# Cubic Landau invariant of $(\sqrt3\times\sqrt3)R30^\circ$ ordering

## Model

Cl adatoms on ideal Cu(111), one type of hollow site, at most one adatom per site. The sites form a triangular lattice with $\mathbf a_1=a(1,0)$, $\mathbf a_2=a(\tfrac12,\tfrac{\sqrt3}{2})$. Nearest neighbours repel with an assumed energy $J=$ 60 meV.

Mean occupation, with $\mathbf K=(4\pi/3a,0)$:
$$n(\mathbf r)=\bar n+\psi e^{i\mathbf K\cdot\mathbf r}+\psi^*e^{-i\mathbf K\cdot\mathbf r}.$$

Mean-field grand potential per site, with $\langle\cdot\rangle$ the average over the three sublattices:
$$f=3J\bar n^2-3J|\psi|^2+kT\langle n\ln n+(1-n)\ln(1-n)\rangle-\mu\bar n.$$

Convention: $\mu$ is adjusted with $T$ so that the disordered phase keeps coverage $\tfrac13$. Below, $f$ is counted from that phase.

## Wrong attempt (its answer is wrong)

1. $\mathbf K$ and $-\mathbf K$ are equivalent, so one real amplitude $\rho$ suffices: $n=\bar n+2\rho\cos\mathbf K\cdot\mathbf r$.
2. Then $2\mathbf K$ is a reciprocal-lattice vector, and a translation can give $\rho\to-\rho$. Odd powers drop out.
3. $f=r\rho^2+u\rho^4$, with $r=\tfrac92kT-3J$ and $u>0$.
4. **Wrong answer:** two domains and a continuous transition at $kT_0=\tfrac23J$.

## Symptom

On the three sublattices, $\rho$ changes the occupations by $(2,-1,-1)\rho$, and $-\rho$ by $(-2,1,1)\rho$. No permutation of sublattices connects the two patterns. The mean cube of the change is $2\rho^3\neq0$, so step 2 contradicts the entropy term.

## Faulty line

Step 1. Equivalence requires $2\mathbf K\cdot\mathbf a_1$ to be a multiple of $2\pi$, but it equals $8\pi/3$. Hence $\psi$ is complex.

## Mended derivation

**Symmetry.** Shifting the pattern by $\mathbf a_1$ gives $\psi\to e^{2\pi i/3}\psi$. The mirror $x\to-x$ through a site gives $\psi\to\psi^*$. Together they generate the permutations of three sublattices, the three-state Potts symmetry. Since $3\mathbf K$ is a reciprocal-lattice vector, $\psi^3+\psi^{*3}$ is allowed; the mirror forbids $i(\psi^3-\psi^{*3})$.

**Coefficients.** Put $\bar n=\tfrac13+m$ and expand to fourth order in $\psi$, with $m$ of second order. Beyond the quadratic term, set $T=T_0$:
$$f=r|\psi|^2-\tfrac34J(\psi^3+\psi^{*3})+\tfrac{81}{8}J|\psi|^4+\tfrac92J\,(m^2-m|\psi|^2).$$
Minimising over $m$ gives $m=\tfrac12|\psi|^2$, hence
$$f=r|\psi|^2+w(\psi^3+\psi^{*3})+u|\psi|^4,\qquad w=-\tfrac34J,\quad u=9J.$$

**Transition.** With $\psi=\rho e^{i\varphi}$ the cubic term is $2w\rho^3\cos3\varphi$. For $w<0$ it is lowest at $\varphi=0,\ 2\pi/3,\ 4\pi/3$: three domains. There
$$\frac{f}{\rho^2}=u\left(\rho-\frac{|w|}{u}\right)^2+r-\frac{w^2}{u}.$$
The ordered phase wins once $r<w^2/u$, and $\rho$ jumps from 0 to
$$\rho_t=\frac{|w|}{u}=\frac1{12}.$$
For $w>0$ the preferred angles shift by $\pi/3$ and the same square results. **Landau theory with uniform $\psi$ and $u>0$ therefore gives a first-order transition whenever $w\neq0$.**

The completed square for $f/\rho^2$ is illustrated by plotting $f$ against $\rho$ at $\varphi=0$ and $J=$ 60 meV, at the transition temperature $T_t$ and 0.5 K to either side of it. At $T_t$ the minimum at $\rho_t$ is level with the disordered phase, and a barrier separates the two. On cooling through $T_t$ the ordered minimum passes from above to below the disordered phase while still at nonzero $\rho$, so the amplitude jumps.

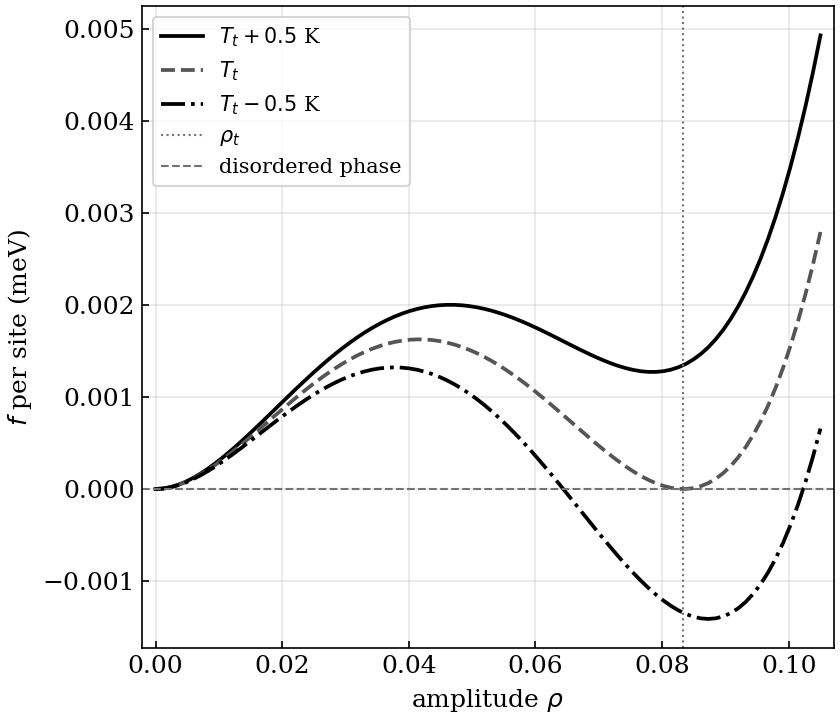

## Size of the error

From $\tfrac92kT_t-3J=w^2/u$:
$$T_t=T_0+\frac{2w^2}{9ku}=T_0\left(1+\frac1{48}\right).$$

| Model result | Wrong | Mended |
|---|---|---|
| Transition temperature (K) | 464.2 | 473.9 |
| Jump in $\rho$ | 0 | 0.0833 |
| Domains | 2 | 3 |

The slip puts the transition 9.67 K too low. It also misses the jump of the sublattice occupations from $\tfrac13$ to 0.503 on one sublattice and 0.253 on the other two.